# Projected range of arsenic in amorphous silicon

## Problem

Arsenic ions of energy $E_0=$ 200 keV enter a model of amorphous silicon. The masses are $M_1=$ 74.92 amu (As) and $M_2=$ 28.09 amu (Si). The model assumes:

- atomic density $N=$ 5 × 10²² cm⁻³;
- elastic cross-section $d\sigma=C\,E^{-1/2}T^{-3/2}dT$ for energy transfers $0<T\le\gamma E$, with $\gamma=4M_1M_2/(M_1+M_2)^2$ and $C$ set by an assumed nuclear stopping cross-section $S_n=\int T\,d\sigma=$ 24 eV nm²;
- electronic stopping cross-section $S_e=S_{e0}\sqrt{E/E_0}$, with assumed $S_{e0}=$ 5 eV nm².

Derive the mean projected range $R_p$ to first order in the energy loss per collision, and evaluate it. Treat the medium as infinite, random and isotropic, with target atoms initially at rest.

## Solution

**1. Balance.** A collision deflects the ion by the laboratory angle $\varphi$. Its remaining mean displacement is $R_p(E-T)$ along the new direction; azimuthal averaging leaves $\cos\varphi\,R_p(E-T)$ along the old one. Balancing the displacement over a short path gives

$$1=N S_e\frac{dR_p}{dE}+N\int d\sigma\,[R_p(E)-\cos\varphi\,R_p(E-T)].$$

Insert $R_p(E-T)\approx R_p(E)-T\,R_p'(E)$, keeping $\cos\varphi$ in full:

$$N S_1R_p'+N\sigma_{tr}R_p=1,$$
$$S_1=S_e+\int T\cos\varphi\,d\sigma,\qquad \sigma_{tr}=\int(1-\cos\varphi)\,d\sigma.$$

Multiply by the integrating factor $\exp\int_{E_0}^{E}(\sigma_{tr}/S_1)\,d\varepsilon$ and use $R_p(0)=0$:

$$R_p(E)=\int_0^E\frac{dE'}{N S_1(E')}\exp\left[-\int_{E'}^{E}\frac{\sigma_{tr}(\varepsilon)}{S_1(\varepsilon)}d\varepsilon\right].$$

**2. Collision integrals.** Let $\mu=M_2/M_1=$ 0.375 and $t=T/E$. Momentum and energy conservation give

$$\cos\varphi=\frac{1-(1+\mu)t/2}{\sqrt{1-t}}.$$

Hence $\sigma_{tr}=CA/E$ and $\int T\cos\varphi\,d\sigma=CB$, where

$$A=\int_0^\gamma t^{-3/2}(1-\cos\varphi)\,dt,\qquad B=\int_0^\gamma t^{-1/2}\cos\varphi\,dt.$$

Since $\mu<1$, the substitution $t=\sin^2\vartheta$ has upper limit $\vartheta_m=2\arctan\sqrt\mu$, and

$$A=(1+\mu)\vartheta_m-2\sqrt\mu,\qquad B=\frac{3-\mu}{2}\vartheta_m+\frac{\sqrt\mu(1-\mu)}{1+\mu}.$$

Thus $A=$ 0.286 and $B=$ 1.72. From $S_n=2\sqrt\gamma\,C$,

$$C=\frac{S_n(1+\mu)}{4\sqrt\mu},$$

which is 13.5 eV nm², so $CB=$ 23.2 eV nm².

**3. Range integral.** Put $w=\sqrt{E'/E_0}$, $s=S_{e0}/(CB)=$ 0.216 and $q=2(A/B)=$ 0.333. The inner integral is

$$\int_{E'}^{E_0}\frac{\sigma_{tr}}{S_1}d\varepsilon=q\ln\frac{1+sw}{(1+s)w}.$$

Therefore

$$R_p=\frac{2E_0}{NCB}\,J,\qquad J=\int_0^1\frac{w}{1+sw}\left[\frac{(1+s)w}{1+sw}\right]^q dw.$$

With $N=$ 50 nm⁻³, the prefactor is 345 nm. Numerical integration gives $J=$ 0.380.

**Answer:** $R_p=$ 131 nm for the model.

Setting $\sigma_{tr}=0$ while keeping $S_1$ would give 151 nm; the exponential factor lowers this value by 13.2 %.

Ion energy $E$ is varied up to 200 keV in the plot of $R_p(E)$ and of the range with $\sigma_{tr}=0$, at fixed $N=$ 5 × 10²² cm⁻³, $S_n=$ 24 eV nm² and electronic stopping $S_e=S_{e0}\sqrt{E/E_0}$ with $S_{e0}=$ 5 eV nm² at $E_0=$ 200 keV. Both curves rise slightly less than linearly, and the gap between them, in nanometres, widens with energy.

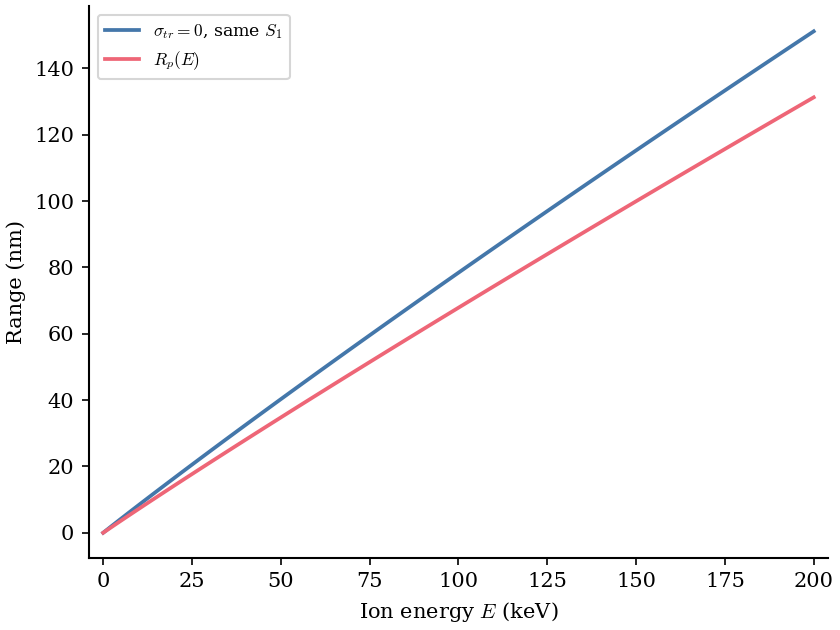

